Splitting a wafer budget: four new CMP pads against the qualified pad

Problem

We compare k = 4 new chemical-mechanical polishing (CMP) pads, A to D, with the qualified pad, which is the control. The response is the oxide thickness removed in a fixed polish time, one value per wafer. The budget is N = 60 wafers. Each new pad gets n wafers and the control gets n₀, so that N = n₀ + kn.

Wafer j on pad i gives the reading

yᵢⱼ = μᵢ + eᵢⱼ,

where i = 0 labels the control, i = 1, …, k label the new pads, and μᵢ is the fixed true mean of the particular pad under test. The errors eᵢⱼ are independent, with zero mean and the same standard deviation σ on every pad. We take an assumed σ = 6 nm and treat it as known, so the uncertainties below are those of this model.

(a) Find the split that minimises the variance of each difference between a new pad and the control.

(b) Compare it with five equal groups.

(c) Find the best whole-number split if the budget is cut to 50 wafers.

(d) A run with the split from (a) gives these made-up group means: control 300 nm, A 308 nm, B 303 nm, C 291 nm, D 295 nm. Taking the errors as normal, give intervals that cover all four true differences together with a probability of at least 1 − α, where α = 0.05.

Solution

Variance of one difference

The mean of n independent readings has variance nσ²/n² = σ²/n. We estimate μᵢ − μ₀ by the difference of group means, dᵢ = ȳᵢ − ȳ₀. The two means come from different wafers and are independent, so their variances add:

V = Var(dᵢ) = σ²(1/n + 1/n₀).   (1)

V is the same for all k differences, so one split minimises all of them.

(a) The best split

Treat the group sizes as positive real numbers and put r = n₀/n. The budget then fixes n = N/(k + r) and n₀ = rN/(k + r). Substituting into (1),

V = (σ²/N)(k + r)(1 + 1/r) = (σ²/N)(k + 1 + r + k/r).   (2)

Since r + k/r = 2√k + (r − √k)²/r, this is

V = (σ²/N)[(1 + √k)² + (r − √k)²/r].

The last term is zero at r = √k and positive for every other r > 0. The minimum is therefore at

n₀/n = √k,   n = N/(k + √k),   n₀ = N/(1 + √k),   (3)

and its value is

V_min = σ²(1 + √k)²/N.   (4)

For our pads n₀/n = 2: each new pad gets n = 10 wafers and the qualified pad gets n₀ = 20. Then

V_min = (6 nm)² × (1/10 + 1/20) = 5.40 nm²,

and the standard error of each difference is s = √V_min = 2.32 nm.

(b) Comparison with equal groups

Equal groups have r = 1, which means 12 wafers per pad. Equation (2) gives

V_eq = 2(k + 1)σ²/N = 6 nm²,

a standard error of 2.45 nm. The ratio

V_min/V_eq = (1 + √k)²/[2(k + 1)] = 0.90

depends on neither σ nor N. To match V_min with equal groups of m wafers we need 2σ²/m ≤ V_min, or m ≥ 13.3. That takes 14 wafers per pad and 70 in all, 10 more than the square-root split uses.

The plot below shows V from (2) and its two parts, σ²/n and σ²/n₀, against r on a logarithmic axis, for k = 4, N = 60 and σ = 6 nm. Moving wafers to the control lowers the variance of its mean but raises that of each new pad's mean, and the sum reaches V_min = 5.40 nm² at r = √k = 2. The minimum is shallow, and every split with 1 < r < k lies below the equal-group value V_eq = 6 nm².

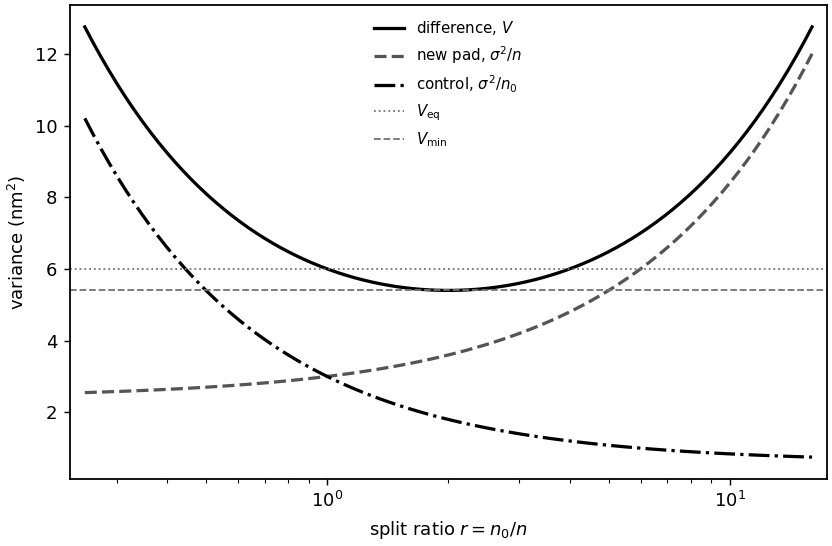

(c) Whole numbers

With N = 50, equation (3) gives n = 8.33. From (2), dV/dr = (σ²/N)(1 − k/r²), which is negative below r = √k and positive above it. Because r = N/n − k decreases steadily with n, V also falls and then rises as n grows. The best whole number is thus one of the two neighbours of the real solution, with the remaining wafers going to the control. Equation (1) gives

n = 8, n₀ = 18:  V = 6.50 nm²
n = 9, n₀ = 14:  V = 6.57 nm²

The first split has the smaller variance and is the answer.

(d) Intervals for the four differences

Every difference contains the same control mean. For two different new pads i and l,

Cov(dᵢ, dₗ) = Var(ȳ₀) = σ²/n₀.

Dividing by (1) gives the correlation n/(n + n₀), which at the split (3) equals 1/(1 + √k) = 0.333.

We therefore use Bonferroni's inequality, which needs no independence: the probability that at least one interval misses is at most the sum of the individual miss probabilities. It suffices to let each interval miss with probability α/k. With normal errors and known σ, the quantity [dᵢ − (μᵢ − μ₀)]/s is standard normal, so the interval dᵢ ± zs misses with probability erfc(z/√2). Solving

erfc(z/√2) = α/k = 0.0125

gives z = 2.50 and a half-width zs = 2.50 × 2.32 nm = 5.80 nm. The differences, new pad minus control, are:

Pad A: 8.0 nm, interval from 2.2 to 13.8 nm
Pad B: 3.0 nm, interval from -2.8 to 8.8 nm
Pad C: -9.0 nm, interval from -14.8 to -3.2 nm
Pad D: -5.0 nm, interval from -10.8 to 0.8 nm

At a joint confidence of at least 95 %, pad A removes more oxide than the qualified pad and pad C removes less. The intervals for B and D contain zero, so this run leaves the sign of their differences undecided.